# Which well gains its next level first?

An electron in a semiconductor quantum well is modelled as a particle in a square well of finite depth. A level exists wherever the quantity on the horizontal axis of panel (a) reaches a whole number. Here $L$ is the well width, $k$ the wave number inside, $\kappa$ the decay constant in the barriers, and $m$ and $m_b$ the effective masses inside and outside.

Suppose each of the three wells is slowly widened at fixed depth. Using only the shapes in panel (a), order them by how much extra width each needs to bind one more level.

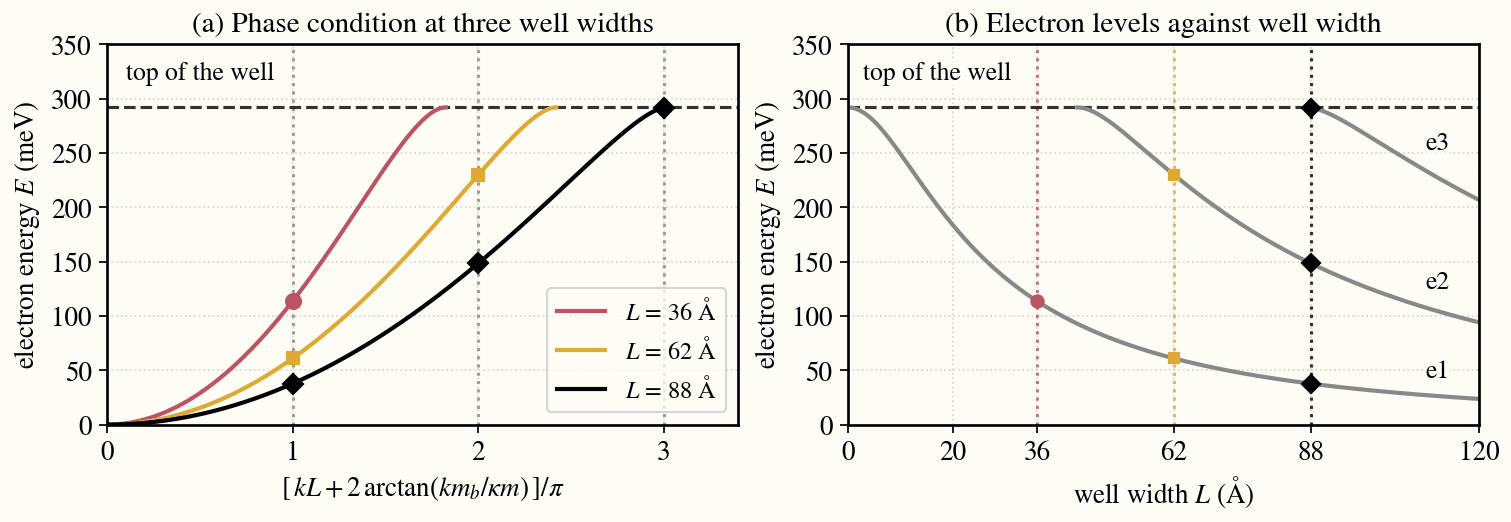

**Answer:** red, yellow, black. The widest well has the longest wait.

**Reasoning.** Look at where each curve stops at the dashed line. A new level appears when that upper end reaches the next dotted vertical. The red end is already close to its next line, and the yellow end has over half a unit to go. The black end has only just reached 3, so it has almost a full unit ahead of it.

These gaps can be compared directly because every end moves at the same rate. At the top of the well $\kappa$ falls to zero, and the arctangent term contributes exactly 1 on this axis, whatever the width. The rest is $kL/\pi$, with $k$ fixed by the depth, so the end shifts in proportion to $L$.

The figure also supplies the rate. From red to black, the width grows by 52 Å and the end moves by about 1.2 units, so one further level costs roughly $52/1.2 \approx 43$ Å. The black well should therefore bind its fourth level near 131 Å, beyond the right edge of panel (b). The other two predictions can be checked there, at the points where the e2 and e3 curves leave the dashed line.

The fixed contribution of 1 also explains why e1 has no threshold width. However narrow the well, its curve ends beyond the first dotted line, so one level is always bound.

Time and hardware: a run of the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
